# Choosing the line for an oscillating time integral

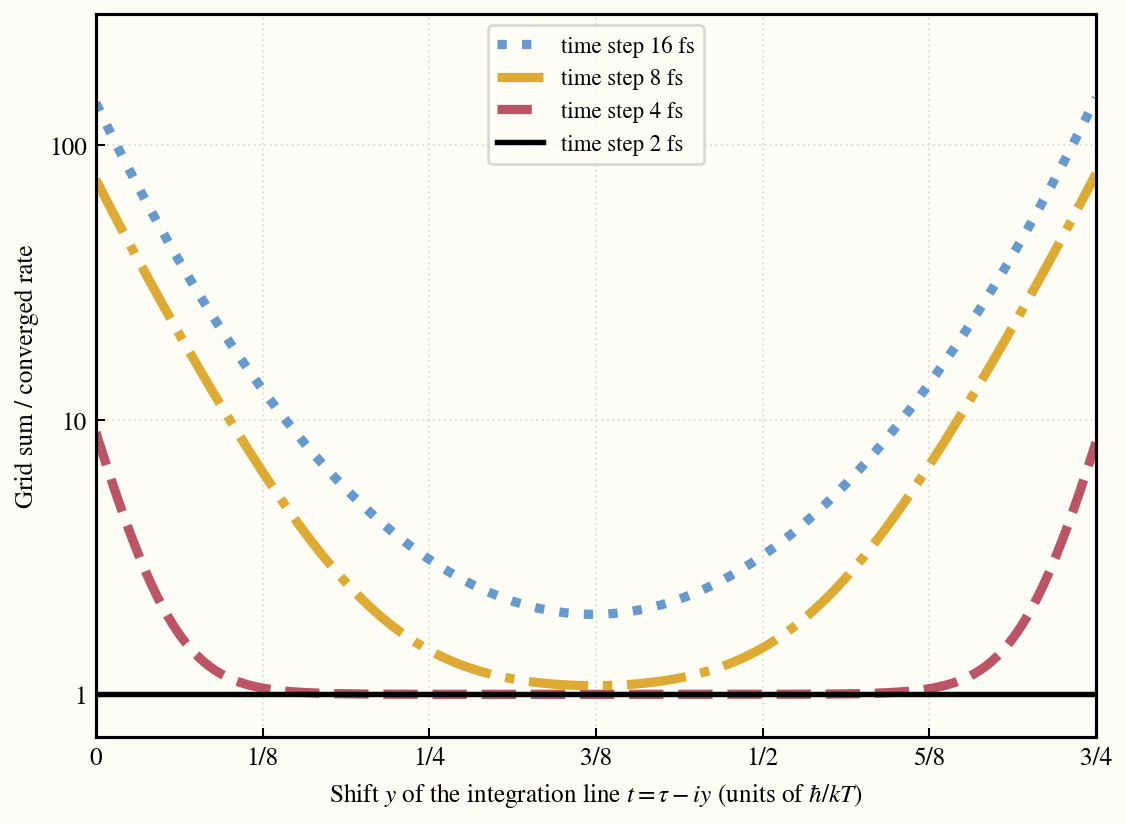

The rate at which an electron hops from a donor to an acceptor can be written as an integral over time,

$$k=\frac{V^2}{\hbar^2}\int dt\;e^{-i\Delta E\,t/\hbar-g(t)} .$$

Here $V$ is the weak electronic coupling, $\Delta E$ the reaction energy, and $g(t)$ describes how the surrounding vibrations destroy the overlap between the two states. The figure is for a model with harmonic vibrations at 300 K, $\Delta E=-0.2$ eV and reorganization energy $\lambda=0.8$ eV.

A computer replaces the integral by a sum over equally spaced times. This leaves two settings: the time step, and the line in the complex plane along which $t$ runs. The integrand is analytic and vanishes at the far ends, so the exact integral is the same on every line drawn here. The solid black curve shows this: with a 2 fs step, the shift makes no visible difference. The coarser sums do depend on it.

The reason is the phase. Write the shift as $y=s\hbar/kT$. For these slow vibrations, the integrand near its centre turns with a phase of about

$$-\left[\Delta E+\lambda(1-2s)\right]\tau/\hbar .$$

On the real axis, $s=0$, the bracket is 0.6 eV, which means one oscillation every 6.9 fs. A 4 fs step takes fewer than two samples per oscillation and misses much of the cancellation; the left end of the dashed curve shows the cost. Setting the bracket to zero gives $s=(1+\Delta E/\lambda)/2$. Put in the two energies and compare the result with the position of the minima. On that line the integrand is nearly a plain bell, and 4 fs is fine enough.

How much cancellation does the shift remove? The dotted curve tells us. The bell is only about 3 fs wide, so a 16 fs step catches its central point and practically nothing else. The dotted curve therefore traces the height of the integrand at $\tau=0$ as the line moves. From the left edge to the minimum, this height falls by a factor of about 70, while the true integral stays fixed. Now take the logarithm:

$$kT\ln 70\approx 0.0259\ \text{eV}\times4.2\approx0.11\ \text{eV}.$$

This is the activation barrier: the classical formula $(\Delta E+\lambda)^2/4\lambda$ gives 0.1125 eV. On the real axis, the Boltzmann factor of the barrier has to emerge from cancellation between samples. On the best line, it is already present in the height of the integrand.

The two settings thus do different jobs. The shift removes the oscillation; the step must still resolve the bell that remains. In practice, place the line first, then halve the step until the sum settles. The dash-dotted curve at its lowest point shows how close 8 fs comes.